Irreducible-wedge weights and the time-reversal reduction

A Brillouin-zone average is approximated by the mean of the integrand over a mesh of N points. When mesh and integrand share a symmetry group G, the same mean follows from one point out of each set of symmetry-related points, taken with the weight w_k = |G|/(|G_k| N), where G_k is the subgroup that leaves k unchanged up to a reciprocal-lattice vector. This page derives the weight, shows that G can be taken as the Laue group in a nonmagnetic crystal, and applies the result to the zinc-blende structure of GaAs.

1. Conventions and premises on the crystal

R is a lattice vector and K a reciprocal-lattice vector, so exp(iK·R) = 1. We write k ≡ k′ when k − k′ is some K, and count such wave vectors as one point. |G| is the number of elements of G. The identity matrix is 1 and the inversion is −1.

Premise (a): the crystal is nonmagnetic. Electrons obey the one-particle Hamiltonian

H = p²/(2mₑ) + V(r) + λ σ·(∇V × p).   (1)

V is real, lattice-periodic and independent of spin, σ is the vector of Pauli matrices, and λ is a real constant, which is zero if spin–orbit coupling is omitted. There is no magnetic or exchange field.

Premise (b): the space-group operations r → Sr + τ, with S orthogonal, map the lattice of translations onto itself and obey V(Sr + τ) = V(r). The matrices S form the point group P.

Bloch states obey ψ(r + R) = exp(ik·R) ψ(r). Their energies E_ν(k) are numbered in ascending order, with repetition for degeneracy. The Bloch condition is the same for k and k + K, so E_ν(k + K) = E_ν(k).

2. Point-group symmetry of the bands

For a space-group operation define

(Uψ)(r) = D ψ(S⁻¹(r − τ)),

where D is the spin rotation belonging to the proper rotation (det S)S. U is unitary. It leaves p² and V unchanged. It also leaves σ·(∇V × p) unchanged, because both factors transform as axial vectors. Hence U commutes with H.

Since S⁻¹R is a lattice vector and k·S⁻¹R = (Sk)·R,

(Uψ)(r + R) = exp(i(Sk)·R) (Uψ)(r).

U therefore maps the eigenstates at k one-to-one onto eigenstates at Sk with the same energies:

E_ν(Sk) = E_ν(k) for S in P.   (2)

The translation τ has dropped out. Moreover (SK)·R = K·S⁻¹R is a multiple of 2π, so SK is a reciprocal-lattice vector, and k ≡ k′ implies Sk ≡ Sk′.

3. Time reversal and the Laue group

Define time reversal by Θψ = −iσ_y ψ*. Complex conjugation reverses p = −iħ∇ and leaves the real V unchanged. The identity σ_y σ_j* σ_y = −σ_j, valid for j = x, y, z, shows that Θ also reverses σ. The kinetic and spin–orbit terms each acquire two sign changes, so Θ commutes with H. A term B·σ with a fixed field B would change sign, which is why premise (a) excludes it.

Conjugating the Bloch condition gives

(Θψ)(r + R) = exp(−ik·R) (Θψ)(r).

Θ is invertible, and ⟨Θφ|Θψ⟩ = ⟨φ|ψ⟩*, so it maps an orthonormal set of eigenstates at k onto one at −k. The energies are real and are unchanged:

E_ν(−k) = E_ν(k).   (3)

This holds with spin–orbit coupling and without a centre of inversion. It relates a state at k to a state of opposite spin expectation value at −k.

By (2) and (3) the energies are invariant under every matrix of

G = P ∪ (−P),   (4)

where −P is the set of all −S with S in P. Because −1 commutes with every matrix and squares to 1, G is closed under products and inverses. It is the Laue group, the point group extended by inversion. If P contains −1, then G = P. Otherwise P and −P are disjoint and |G| = 2|P|.

4. Premises on the mesh and the integrand

The mesh M consists of N inequivalent points, and the mesh mean of f is

Q[f] = (1/N) Σ_{k in M} f(k).   (5)

Premise (c): for each S in G and each k in M, Sk is equivalent to a point of M.

To test (c), take primitive reciprocal vectors b₁, b₂, b₃ and the mesh

k = Σ_i (m_i + u_i) b_i/n,   m_i = 0, …, n − 1,

with a fixed shift u and N = n³. In this basis S is an integer matrix A, since it maps the reciprocal lattice onto itself. The image of a mesh point has coordinates

A(m + u)/n = [Am + (A − 1)u + u]/n.

Am is an integer vector, so (c) holds if and only if (A − 1)u is an integer vector for every S in G. The Γ-centred mesh, u = 0, passes for every lattice.

Premise (d): f(k + K) = f(k), and f(Sk) = f(k) for all S in G.

By (2) and (3), any convergent sum f(k) = Σ_ν F(E_ν(k)) satisfies (d). With F the Fermi function this is the electron count, and with F the energy times the Fermi function it is the band energy.

5. The weights

The star of k is the set of inequivalent points among the Sk, with S in G. By (c) it lies in M. If two stars share a point, Sk ≡ S′k′, then k′ ≡ S′⁻¹Sk and the stars coincide. M thus splits into disjoint stars. Choose one representative from each, and call this irreducible set W.

The stabiliser of k is

G_k = {S in G : Sk = k + K for some K}.   (6)

It is a subgroup, because Sk ≡ k and S′k ≡ k imply SS′k ≡ k and S⁻¹k ≡ k.

Two operations give the same point, Sk ≡ S′k, if and only if S⁻¹S′ belongs to G_k, that is, if S′ lies in the coset SG_k. Each coset has |G_k| elements. As S runs through G, every point of the star is therefore reached |G_k| times, and the star has

n_k = |G|/|G_k|   (7)

points. For any periodic f the same counting gives

Σ_{k′ in star of k} f(k′) = (1/|G_k|) Σ_{S in G} f(Sk).

Insert this into (5), one star at a time:

Q[f] = Σ_{k in W} [|G|/(|G_k| N)] × (1/|G|) Σ_{S in G} f(Sk).   (8)

Equation (8) needs periodicity of f but no invariance. Under premise (d) each of the |G| terms in the inner sum equals f(k), and we obtain the result

Q[f] = Σ_{k in W} w_k f(k),   w_k = |G|/(|G_k| N).   (9)

Setting f = 1 gives Σ w_k = 1. Under premises (a) to (d), equation (9) is an identity between two finite sums, so the reduction leaves the difference between the mesh mean and the zone integral unchanged. For a periodic integrand that is not invariant, the same weights apply to its group average, as (8) shows.

6. What time reversal saves

The counting in section 5 applies equally to P, with stabilisers P_k. Suppose P lacks −1. Then G_k consists of P_k together with those −S for which S is in P and Sk ≡ −k. There are two cases.

If no such S exists, then |G_k| = |P_k|. By (7) the star under G is twice as large as the star under P. It joins the separate P-stars of k and −k, and one evaluation replaces two.

If one such S exists, the set of all of them is the coset SP_k, so |G_k| = 2|P_k|. The factor 2 cancels against |G| = 2|P|, and the star and its weight stay as they were.

In both cases a G-star contains 2|P_k|/|G_k| stars of P. Time reversal thus reduces the number of irreducible points by a factor between 1 and 2.

7. Illustration: zinc-blende GaAs on a 4 × 4 × 4 mesh

The group. Put Ga on the face-centred cubic lattice with cube edge a and primitive vectors (a/2)(0,1,1), (a/2)(1,0,1), (a/2)(1,1,0). The four As neighbours of the origin lie at

d_j = (a/4)(1,1,1), (a/4)(1,−1,−1), (a/4)(−1,1,−1), (a/4)(−1,−1,1).

The point operations of the lattice are the 48 permutations of x, y, z combined with sign changes. Those with an even number of sign changes permute the d_j and are symmetries of the crystal. The others send d_j to positions that hold no As atom, and no translation that keeps Ga on Ga sites repairs this. So P = Td, of order 24. The inversion has three sign changes and is not in P. Time reversal raises the group to G = Oh, of order 48.

The mesh. The reciprocal basis is b₁ = (2π/a)(−1,1,1), b₂ = (2π/a)(1,−1,1), b₃ = (2π/a)(1,1,−1). The shift u = (1/2, 1/2, 1/2) violates (c): the twofold rotation about z gives (A − 1)u = (−1/2, −1/2, −1). We take u = 0 and n = 4, so N = 64.

Write k = (π/(2a))h. Mesh points are then integer triples h whose components are all even or all odd. Reciprocal-lattice vectors have components that are all 0 or all 4 modulo 8. The first zone is |h_i| ≤ 4, |h₁| + |h₂| + |h₃| ≤ 6. Sign changes and permutations bring any of its points into the irreducible wedge h₁ ≥ h₂ ≥ h₃ ≥ 0, where we choose the representatives.

The stabilisers. A point inside the zone is shorter than all its equivalents, and S preserves length, so there Sk ≡ k requires Sk = k. Counting permutations of equal components and sign changes of zero components gives 48 for (0,0,0), 6 for (1,1,1), 8 for (2,0,0), 2 for (3,1,1) and 4 for (2,2,0).

On the zone boundary, nonzero K contribute to (6):

• (2,2,2), the point L, has the equivalent images ±(2,2,2). Each is reached by 6 operations, giving 12.
• (4,0,0), the point X, has (±4,0,0). Each is reached by 8 operations, giving 16.
• (4,2,0), a corner of the zone, has (±4,2,0) and (0,−2,±4). Each is reached by 2 operations, giving 8.

These eight points belong to different stars, because each is a shortest vector among its equivalents and their lengths all differ. Their star sizes add up to 64, so they exhaust the mesh. Omitting K from (6) would make the weights add up to 1.39 instead of 1.

Under Td, a point with a zero component is sent to −k by reversing the other two signs, and at L we have −k ≡ k. For the interior points (1,1,1) and (3,1,1), Td preserves the product h₁h₂h₃ while inversion reverses it, so their stars each split in two. Td alone therefore needs 10 points, against 8 with time reversal.

The integrand. Take a spinless model on this structure with one s orbital per atom, on-site energies +Δ on Ga and −Δ on As, and real nearest-neighbour hopping −t. The values Δ = 1.5 eV and t = 2 eV are assumed, so the energies below are the model's and not those of real GaAs. The 2 × 2 Bloch Hamiltonian has diagonal elements ±Δ and off-diagonal elements −tg and −tg*, where, with θ_i = k_i a/4 = πh_i/8,

g(k) = Σ_j exp(ik·d_j) = 4(cos θ₁ cos θ₂ cos θ₃ − i sin θ₁ sin θ₂ sin θ₃).

Td leaves g unchanged, and g(−k) = g(k)* expresses time reversal. The lower eigenvalue is

E₋(k) = −√(Δ² + t²|g|²),   |g|² = 4(1 + C₁C₂ + C₂C₃ + C₃C₁),

with C_i = cos 2θ_i. Adding a reciprocal-lattice vector either keeps all three C_i or reverses all three, and the operations of Oh permute them. E₋ therefore satisfies (d).

h          |G_k|   |P_k|   w_k      |g|²   E₋ (eV)
(0,0,0)    48      24      1/64     16     -8.139
(1,1,1)    6       6       8/64     10     -6.500
(2,0,0)    8       4       6/64     8      -5.852
(3,1,1)    2       2       24/64    2      -3.202
(2,2,0)    4       2       12/64    4      -4.272
(2,2,2)    12      6       4/64     4      -4.272
(4,0,0)    16      8       3/64     0      -1.500
(4,2,0)    8       4       6/64     0      -1.500

The weights can be checked on |g|² = Σ_{j,l} exp(ik·(d_j − d_l)). For j ≠ l the difference d_j − d_l is a nonzero lattice vector with primitive coordinates 0 or ±1. Its mesh sum contains a factor Σ_m exp(±2πim/4), with m from 0 to 3, which vanishes. The four terms with j = l remain, so Q[|g|²] = 4. The weighted sum over the table gives 4.000.

For the lower band, equation (9) with the eight tabulated points gives Q[E₋] = -3.96786 eV. The direct sum (5) over all 64 points gives -3.96786 eV, the same value from eight times as many evaluations.

Compared with the weights w_k of (9), both equal weights and weights found by omitting K from (6) put the mean of E₋ too low, as the plot of the three eight-point sums against Δ at t = 2 eV shows. Only the curve with the weights w_k passes through the direct sum over all 64 points, marked at Δ = 1.5 eV. The error from omitting K grows with Δ, because the overcounted zone-boundary points move to lower energy.

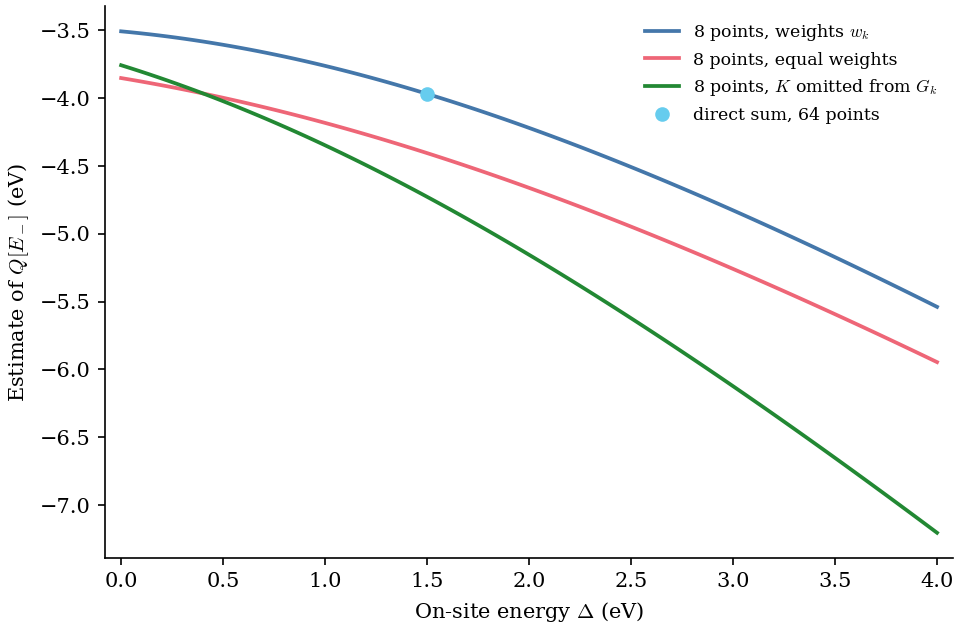

